## Critical trap density against thickness and area

Model an Al₂O₃ film of thickness $d$ and area $A$ as cubic cells of side $a$, the defect size. It has $N=A/a^2$ vertical columns, each of $n=d/a$ cells, with $n$ and $N$ whole numbers. Each cell is filled by a trap independently with probability $p$, and the trap density is defined as the mean number of filled cells per volume, $p/a^3$. The film breaks down when at least one column is completely filled. The critical density $N_\mathrm{bd}$ is the density at which the failure probability is $F=1-1/e$, or 63 percent.

The film has $d=$ 4 nm and $A=$ 10⁶ nm². The defect size is assumed to be $a=$ 0.8 nm, so the densities below are those of the model.

### Wrong attempt

**This derivation is wrong.** It takes the probability of a filled column to be $p^{d}$, with $d$ entered as its numerical value $d/\ell$ in the length unit $\ell$. Setting the mean number of filled columns to one gives

$$N\,p^{d/\ell}=1,\qquad N_\mathrm{wrong}=\frac{1}{a^3}\left(\frac{a^2}{A}\right)^{\ell/d}.$$

With $\ell=1$ nm the result is 5.52 × 10¹⁹ cm⁻³.

### Symptom

With $\ell=1$ Å, the same formula gives 1.37 × 10²¹ cm⁻³ for the same film. A trap density cannot depend on the unit in which the thickness is written.

### Faulty line

The error is the column probability $p^{d/\ell}$. Independent probabilities are multiplied once per cell, so the exponent must count cells. The count is $n=d/a$, which is 5 here, whereas the attempt used 4 with nanometres.

### Mended derivation

A column is filled with probability $p^n$. All $N$ columns escape this with probability $(1-p^n)^N$, because they share no cells. Hence

$$F=1-(1-p^n)^N.$$

Setting $F=1-1/e$ gives $(1-p^n)^N=e^{-1}$, and therefore

$$p^n=1-e^{-1/N}.$$

In the dilute limit of filled columns, $N\gg1$, the right-hand side tends to $1/N$, since $N(1-e^{-1/N})\to1$. Then $p=N^{-1/n}$, and

$$\boxed{N_\mathrm{bd}=\frac{1}{a^3}\left(\frac{a^2}{A}\right)^{a/d}}$$

The dependence on area and thickness follows by differentiation, with $d$ treated as continuous:

$$\frac{\partial\ln N_\mathrm{bd}}{\partial\ln A}=-\frac{a}{d},\qquad
\frac{\partial\ln N_\mathrm{bd}}{\partial d}=\frac{a}{d^2}\ln\frac{A}{a^2}.$$

For $A>a^2$ the first is negative and the second positive. The critical density therefore falls in larger films and in thinner films.

The thickness $d$, treated as continuous, is the horizontal axis of the plot, which shows the boxed $N_\mathrm{bd}$ for three areas with the defect size fixed at $a=$ 0.8 nm. Each curve rises with thickness, and a larger area gives a lower curve. On the logarithmic scale the curves draw together as $d$ grows, so the area matters most in thin films.

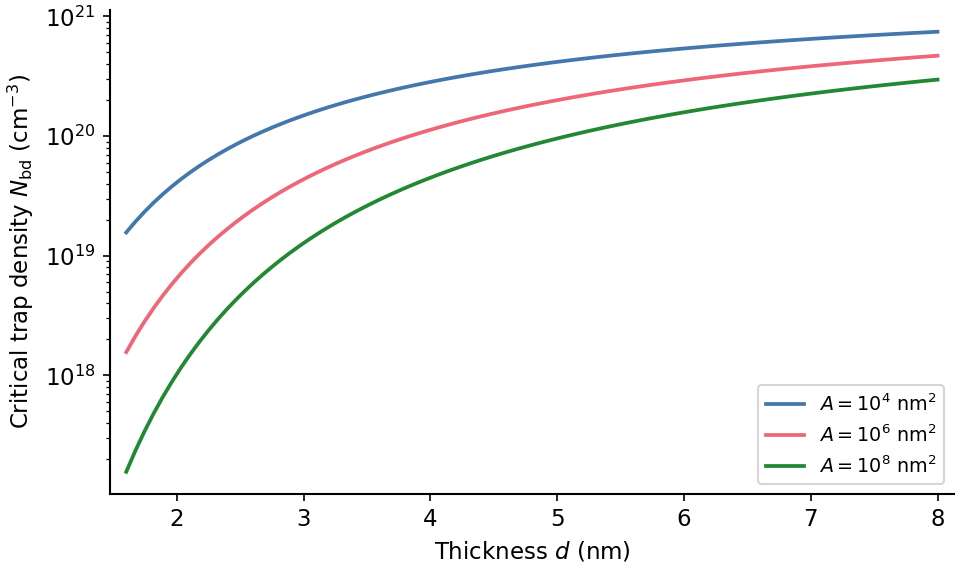

For the film above, $p=$ 0.0577 and $N_\mathrm{bd}=$ 1.13 × 10²⁰ cm⁻³. Solving $(1-p^n)^N=e^{-1}$ numerically, without the dilute limit, gives $p=$ 0.0577.

### Size of the error

Dividing the two densities gives

$$\frac{N_\mathrm{wrong}}{N_\mathrm{bd}}=\left(\frac{a^2}{A}\right)^{(\ell-a)/d}.$$

For $\ell=1$ nm this ratio is 0.490, so the wrong attempt puts the critical density too low. At that density the correct failure probability is 2.79 percent, instead of the required 63 percent.